\section*{Appendix: Natural occupations of the valence pair in a model of stretched Li$_2$}

\subsection*{Problem}

The valence pair of Li$_2$ at internuclear distance $R$ is described by a model with fixed nuclei, frozen $1s$ cores and one real, axially symmetric valence orbital on each atom. The two orbitals $\chi_A$ and $\chi_B$ are orthonormal, and inversion through the midpoint of the bond exchanges them. Their even and odd combinations are
\begin{equation}
g=\frac{\chi_A+\chi_B}{\sqrt2},\qquad u=\frac{\chi_A-\chi_B}{\sqrt2}.
\label{eq:orbitals}
\end{equation}
In either orthonormal pair of orbitals the Hamiltonian is
\begin{equation}
\hat H=\sum_{pq}\sum_{\sigma}h_{pq}\,\hat a^\dagger_{p\sigma}\hat a_{q\sigma}
+\frac12\sum_{pqrs}\sum_{\sigma\tau}(pq|rs)\,
\hat a^\dagger_{p\sigma}\hat a^\dagger_{r\tau}\hat a_{s\tau}\hat a_{q\sigma}.
\label{eq:ham}
\end{equation}
Here $\sigma$ and $\tau$ run over the spin states $\alpha$ and $\beta$, and $h_{pq}$ contains the kinetic energy and the field of the nuclei and cores. The integral $(pq|rs)$ is the Coulomb energy between the orbital products $pq$ of electron 1 and $rs$ of electron 2. The energy of the cores, their mutual repulsion and the common site energy shift all two-electron states at a given $R$ equally and are dropped. The integrals of the model are
\begin{equation}
\begin{gathered}
h_{AA}=h_{BB}=0,\qquad h_{AB}=-t,\\
(AA|AA)=(BB|BB)=U_0,\qquad (AA|BB)=V,
\end{gathered}
\label{eq:site}
\end{equation}
and every two-electron integral that contains the product $\chi_A\chi_B$ is set to zero. The dependence on distance is assumed to be
\begin{equation}
t(R)=t_0\,e^{-(R-R_0)/\ell},\qquad
V(R)=\frac{e^2}{4\pi\varepsilon_0\sqrt{R^2+d^2}},\qquad
d=\frac{e^2}{4\pi\varepsilon_0U_0},
\label{eq:laws}
\end{equation}
with $U_0$ independent of $R$. The assumed parameters are a reference distance $R_0=3$~\AA, a hopping energy $t_0=0.6$~eV, a decay length $\ell=2$~\AA\ and an on-site repulsion $U_0=5$~eV. All numerical results below belong to this model.

Determinants are written $|p\bar q\rangle=\hat a^\dagger_{p\alpha}\hat a^\dagger_{q\beta}|0\rangle$. The spin-summed one-particle density matrix of a normalised state $\Psi$ is
\begin{equation}
\gamma_{pq}=\sum_\sigma\langle\Psi|\hat a^\dagger_{p\sigma}\hat a_{q\sigma}|\Psi\rangle .
\label{eq:gammadef}
\end{equation}
Its eigenvectors are the natural orbitals, and its eigenvalues are the natural occupations.

\begin{enumerate}
\item[(a)] Find the lowest state of the form $\Psi=c_g|g\bar g\rangle+c_u|u\bar u\rangle$ in terms of the gap $2\Delta$ between the two diagonal energies and the coupling $K=(gu|gu)$.
\item[(b)] Derive its natural occupations $n_g$ and $n_u$. Express through them the weight of the ionic configurations and the energy lowering relative to $|g\bar g\rangle$.
\item[(c)] Express the occupations through the site integrals, show that $\Psi$ is the ground state of the model, and find the limit of dissociation.
\item[(d)] Evaluate the results at $R_0$ and at the distances 2.5, 4, 5, 7 and 10~\AA.
\item[(e)] Find the distance at which $n_u=1/2$, and the distance beyond which the expansion of $n_u$ in powers of $K$ diverges.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The two-configuration state.}
Two electrons in four spin orbitals have six states. The determinants $|g\bar g\rangle$ and $|u\bar u\rangle$ are singlets of even parity, ${}^1\Sigma_g^+$. The other four states have one electron in $g$ and one in $u$, and they form a singlet and a triplet of odd parity. Since $\hat H$ commutes with inversion, it does not couple these two sets. With $J_{pq}=(pp|qq)$, the Slater--Condon rules give for the even set
\begin{equation}
E_{gg}=2h_{gg}+J_{gg},\qquad E_{uu}=2h_{uu}+J_{uu},\qquad
\langle g\bar g|\hat H|u\bar u\rangle=(gu|gu)=K .
\label{eq:elements}
\end{equation}
Define $\bar E=(E_{gg}+E_{uu})/2$ and $2\Delta=E_{uu}-E_{gg}$. The configuration interaction problem is then
\begin{equation}
\begin{pmatrix}-\Delta&K\\ K&\Delta\end{pmatrix}
\begin{pmatrix}c_g\\ c_u\end{pmatrix}
=(E-\bar E)\begin{pmatrix}c_g\\ c_u\end{pmatrix}.
\label{eq:ci}
\end{equation}
We take $\Delta>0$ and $K>0$, which part (c) confirms for the model. The secular equation is $(E-\bar E)^2=\Delta^2+K^2$, so the lower root is
\begin{equation}
E_0=\bar E-W,\qquad W=\sqrt{\Delta^2+K^2}.
\label{eq:energy}
\end{equation}
Introduce an angle $\theta$ between $0$ and $\pi/4$ by
\begin{equation}
\cos2\theta=\frac{\Delta}{W},\qquad \sin2\theta=\frac{K}{W}.
\label{eq:angle}
\end{equation}
The subtraction formulas for sine and cosine give $-\Delta\cos\theta-K\sin\theta=-W\cos\theta$ and $K\cos\theta-\Delta\sin\theta=W\sin\theta$. These are the two rows of Eq.~\eqref{eq:ci} at $E=E_0$ for the normalised coefficients
\begin{equation}
c_g=\cos\theta,\qquad c_u=-\sin\theta .
\label{eq:coeff}
\end{equation}
The opposite signs make the coupling contribution $2Kc_gc_u$ to the energy negative.

\paragraph{(b) Density matrix and occupations.}
Write a real state with one electron of each spin as $\Psi=\sum_{pq}C_{pq}|p\bar q\rangle$. The operator $\hat a^\dagger_{p\alpha}\hat a_{q\alpha}$ turns $|q\bar r\rangle$ into $|p\bar r\rangle$ and annihilates determinants whose $\alpha$ electron is not in $q$. Its expectation value is therefore $\sum_rC_{pr}C_{qr}$. The corresponding $\beta$ operator acts on the second index and gives $\sum_rC_{rp}C_{rq}$. Equation~\eqref{eq:gammadef} becomes
\begin{equation}
\gamma=CC^{\mathsf T}+C^{\mathsf T}C .
\label{eq:gammaC}
\end{equation}
For the state of part (a), $C=\operatorname{diag}(c_g,c_u)$ in the basis $(g,u)$, and hence $\gamma=\operatorname{diag}(2c_g^2,2c_u^2)$. The orbitals $g$ and $u$ are thus the natural orbitals. With $2\cos^2\theta=1+\cos2\theta$ and $2\sin^2\theta=1-\cos2\theta$, their occupations are
\begin{equation}
\boxed{\;n_g=1+\frac{\Delta}{\sqrt{\Delta^2+K^2}},\qquad
n_u=1-\frac{\Delta}{\sqrt{\Delta^2+K^2}}\;}
\label{eq:occ}
\end{equation}
They add up to 2 and depend on the two energies through the ratio $x=K/\Delta$. Equation~\eqref{eq:occ} rests on a spin-free Hamiltonian and on two real orthonormal orbitals of opposite parity; the special integrals of Eq.~\eqref{eq:site} have not entered it.

To obtain the ionic weight, insert Eq.~\eqref{eq:orbitals} into $\Psi$:
\begin{equation}
\Psi=\frac{c_g+c_u}{2}\left(|A\bar A\rangle+|B\bar B\rangle\right)
+\frac{c_g-c_u}{2}\left(|A\bar B\rangle+|B\bar A\rangle\right).
\label{eq:sitepsi}
\end{equation}
The probability that both electrons occupy the same site orbital is $w_{\rm ion}=(c_g+c_u)^2/2=(1-\sin2\theta)/2$. Equation~\eqref{eq:occ} gives $n_gn_u=K^2/W^2=\sin^22\theta$, so
\begin{equation}
w_{\rm ion}=\frac12\left(1-\frac KW\right)=\frac{1-\sqrt{n_gn_u}}{2}.
\label{eq:ionic}
\end{equation}
The single determinant $|g\bar g\rangle$, which corresponds to $\theta=0$, has $w_{\rm ion}=1/2$ at every distance. Applying Eq.~\eqref{eq:gammaC} to the coefficients in Eq.~\eqref{eq:sitepsi} gives
\begin{equation}
\gamma_{AA}=\gamma_{BB}=1,\qquad
\gamma_{AB}=c_g^2-c_u^2=\frac{n_g-n_u}{2}.
\label{eq:sitegamma}
\end{equation}
Each atom therefore holds one valence electron on average, and the splitting of the occupations measures the off-diagonal element between the sites.

Define the correlation energy as $E_c=E_0-E_{gg}$. Since $E_{gg}=\bar E-\Delta$, it equals $\Delta-W=-2W\sin^2\theta$. With $K=2W\sin\theta\cos\theta$ and $\tan^2\theta=n_u/n_g$, this becomes
\begin{equation}
E_c=\Delta-W=-K\sqrt{\frac{n_u}{n_g}} .
\label{eq:corr}
\end{equation}

\paragraph{(c) Site integrals and dissociation.}
Equations~\eqref{eq:orbitals} and \eqref{eq:site} give $h_{gg}=-t$ and $h_{uu}=t$. The orbital products are $gu=(\chi_A^2-\chi_B^2)/2$ and $g^2,u^2=(\chi_A^2+\chi_B^2)/2\pm\chi_A\chi_B$. The last term contributes nothing to the two-electron integrals of the model, so
\begin{equation}
J_{gg}=J_{uu}=J_{gu}=\frac{U_0+V}{2},\qquad K=\frac{U_0-V}{2}.
\label{eq:JK}
\end{equation}
The Coulomb integrals cancel from the gap. With the effective repulsion $U=U_0-V$,
\begin{equation}
\Delta=2t,\qquad K=\frac U2,\qquad \bar E=\frac{U_0+V}{2},\qquad x=\frac{U}{4t}.
\label{eq:map}
\end{equation}
Equation~\eqref{eq:laws} can be written $V=U_0d/\sqrt{R^2+d^2}$, which is less than $U_0$ for $R>0$. Both $\Delta$ and $K$ are therefore positive. The repulsion is $V$ when the electrons are on different sites and $V+U$ when they share a site. Apart from the constant $V$, the model is thus the Hubbard dimer with hopping $t$ and on-site energy $U$, and Eq.~\eqref{eq:occ} reads
\begin{equation}
\boxed{\;n_{g,u}=1\pm\frac{4t}{\sqrt{16t^2+U^2}}\;}
\label{eq:hubbard}
\end{equation}
with the upper sign for $g$.

The odd states with zero spin projection are $(|g\bar u\rangle\pm|u\bar g\rangle)/\sqrt2$, with the upper sign for the singlet and the lower sign for the triplet. Their energies are $h_{gg}+h_{uu}+J_{gu}\pm K=\bar E\pm K$. Since $W>K$ for $t>0$, both lie above $E_0$. Hence $\Psi$ is the ground state at every finite distance, and the triplet lies $W-K$ above it.

As $R$ grows, $t$ decreases strictly and $U$ increases strictly. The ratio $x$ therefore rises continuously from zero at $R=0$ to infinity, and $n_u=1-(1+x^2)^{-1/2}$ rises with it. Expanding Eq.~\eqref{eq:hubbard} at the two ends gives
\begin{equation}
\begin{aligned}
n_u&=\frac{U^2}{32t^2}+O\!\left(\frac{U^4}{t^4}\right), && U/t\to0,\\
n_{g,u}&=1\pm\frac{4t}{U}+O\!\left(\frac{t^3}{U^3}\right), && t/U\to0 .
\end{aligned}
\label{eq:limits}
\end{equation}
The pair $(n_g,n_u)$ tends to $(2,0)$ for $U/t\to0$ and to $(1,1)$ on dissociation, where $t\to0$ and $U\to U_0$. In the latter limit $\theta\to\pi/4$, and Eq.~\eqref{eq:sitepsi} reduces to the covalent singlet $(|A\bar B\rangle+|B\bar A\rangle)/\sqrt2$. The ionic weight and $\gamma_{AB}$ then vanish, while $E_c\to-U_0/2=-2.50$~eV.

\paragraph{(d) Numerical values.}
With $e^2/4\pi\varepsilon_0=14.40$~eV\,\AA, the length in Eq.~\eqref{eq:laws} is
\begin{equation}
d=\frac{14.40\ \text{eV\,\AA}}{5\ \text{eV}}=2.880\ \text{\AA}.
\end{equation}
At $R=R_0$ the hopping energy is $t_0$, and $\sqrt{R_0^2+d^2}=4.159$~\AA. The repulsions are
\begin{equation}
\begin{aligned}
V&=\frac{14.40\ \text{eV\,\AA}}{4.159\ \text{\AA}}=3.463\ \text{eV},\\
U&=5\ \text{eV}-3.463\ \text{eV}=1.537\ \text{eV}.
\end{aligned}
\end{equation}
Equations~\eqref{eq:map} and \eqref{eq:energy} give $\Delta=1.200$~eV, $K=0.769$~eV and $W=1.425$~eV. The coefficients are $c_g=0.960$ and $c_u=-0.281$, and the occupations are
\begin{equation}
n_{g,u}=1\pm\frac{1.200\ \text{eV}}{1.425\ \text{eV}},\qquad
n_g=1.842,\qquad n_u=0.158.
\end{equation}
Equations~\eqref{eq:ionic} and \eqref{eq:corr} then yield
\begin{equation}
\begin{aligned}
w_{\rm ion}&=\frac12\left(1-\frac{0.769\ \text{eV}}{1.425\ \text{eV}}\right)=0.230,\\
E_c&=1.200\ \text{eV}-1.425\ \text{eV}=-0.225\ \text{eV}.
\end{aligned}
\end{equation}
The triplet lies $W-K=0.656$~eV above the ground state. The configuration $|u\bar u\rangle$ has the weight $c_u^2=0.079$, less than a tenth, yet it lowers the ionic weight to less than half of its value in $|g\bar g\rangle$. The change in $w_{\rm ion}$ is $c_gc_u$, which is of first order in the small coefficient, whereas $n_u=2c_u^2$ is of second order.

The same steps at the other distances give Table~\ref{tab:occ}.

\begin{table}[h]
\centering
\caption{Hopping energy, effective repulsion, ratio $x=U/4t$, natural occupations, ionic weight and correlation energy of the model valence pair.}
\label{tab:occ}
\begin{tabular}{cccccccc}
\hline
$R$ (\AA) & $t$ (eV) & $U$ (eV) & $x$ & $n_g$ & $n_u$ & $w_{\rm ion}$ & $E_c$ (eV)\\
\hline
2.5 & 0.770 & 1.224 & 0.397 & 1.929 & 0.071 & 0.3154 & $-0.117$\\
3 & 0.600 & 1.537 & 0.641 & 1.842 & 0.158 & 0.2303 & $-0.225$\\
4 & 0.364 & 2.079 & 1.43 & 1.574 & 0.426 & 0.0904 & $-0.541$\\
5 & 0.221 & 2.504 & 2.84 & 1.332 & 0.668 & 0.0284 & $-0.886$\\
7 & 0.081 & 3.098 & 9.54 & 1.104 & 0.896 & 0.0027 & $-1.395$\\
10 & 0.018 & 3.616 & 49.9 & 1.020 & 0.980 & 0.0001 & $-1.772$\\
\hline
\end{tabular}
\end{table}

\paragraph{(e) Two characteristic distances.}
Equations~\eqref{eq:laws} and \eqref{eq:map} give
\begin{equation}
x(R)=\frac{U_0}{4t_0}\left(1-\frac{d}{\sqrt{R^2+d^2}}\right)e^{(R-R_0)/\ell},
\label{eq:xR}
\end{equation}
which by part (c) takes each positive value once. The condition $n_u=1/2$ requires $\sqrt{1+x^2}=2$, that is $x=\sqrt3$. Solving Eq.~\eqref{eq:xR} numerically for this value gives
\begin{equation}
R_{1/2}=4.27\ \text{\AA},
\end{equation}
where $t=0.318$~eV and $U=2.20$~eV. At this distance the two configurations have the weights $3/4$ and $1/4$, and $w_{\rm ion}=(2-\sqrt3)/4=0.0670$.

For the expansion, take the diagonal of Eq.~\eqref{eq:ci} as the unperturbed Hamiltonian and the coupling $K$ as the perturbation. The perturbation series of $n_u$ is its Taylor series in $x=K/\Delta$, which the binomial theorem gives as
\begin{equation}
n_u=-\sum_{k=1}^{\infty}\binom{-1/2}{k}x^{2k}=\frac{x^2}{2}-\frac{3x^4}{8}+\cdots .
\label{eq:series}
\end{equation}
The ratio of the magnitudes of terms $k+1$ and $k$ is $x^2(2k+1)/(2k+2)$ and tends to $x^2$. By the ratio test the series converges for $x<1$ and diverges for $x>1$. At the boundary $U=4t$ and $n_u=1-1/\sqrt2=0.293$, and Eq.~\eqref{eq:xR} places it at
\begin{equation}
R_c=3.53\ \text{\AA}.
\end{equation}
At $R_0$, inside the range of convergence, the leading term is $x^2/2=0.205$, compared with $n_u=0.158$ from Eq.~\eqref{eq:hubbard}. At 5~\AA, outside that range, the leading term is 4.02 and exceeds the number of electrons, whereas Eq.~\eqref{eq:hubbard} gives $n_u=0.668$. Since $R_c<R_{1/2}$, the series ceases to converge before the occupation of $u$ has reached half of its value at dissociation.

The occupations $n_g$ and $n_u$ move from nearly 2 and 0 towards their common limit 1 as the bond is stretched, while the ionic weight falls from nearly $1/2$ towards zero. The curves are Eqs.~\eqref{eq:hubbard} and \eqref{eq:ionic} as functions of $R$ for $t_0=0.6$~eV, $R_0=3$~\AA, $\ell=2$~\AA\ and $U_0=5$~eV, with vertical lines at $R_c=3.53$~\AA\ and $R_{1/2}=4.27$~\AA. They pass smoothly through $R_c$, where the series ceases to converge, and most of the rise of $n_u$ lies beyond that distance.

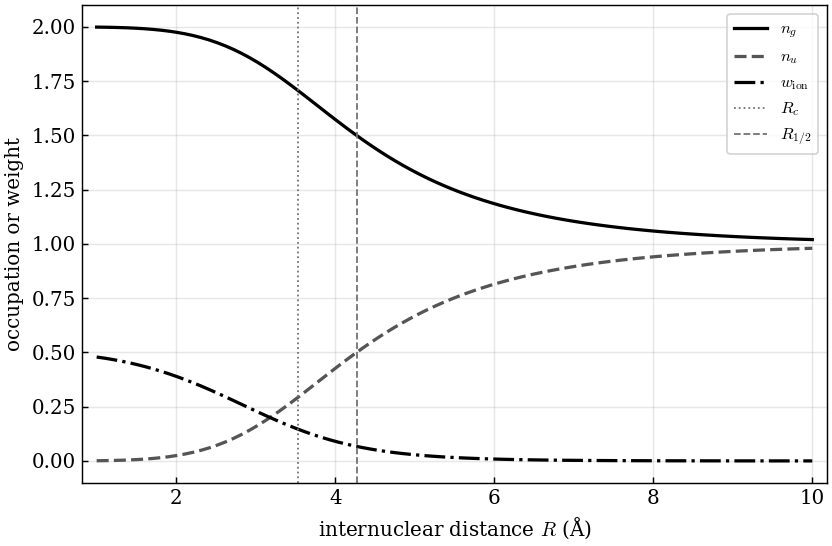

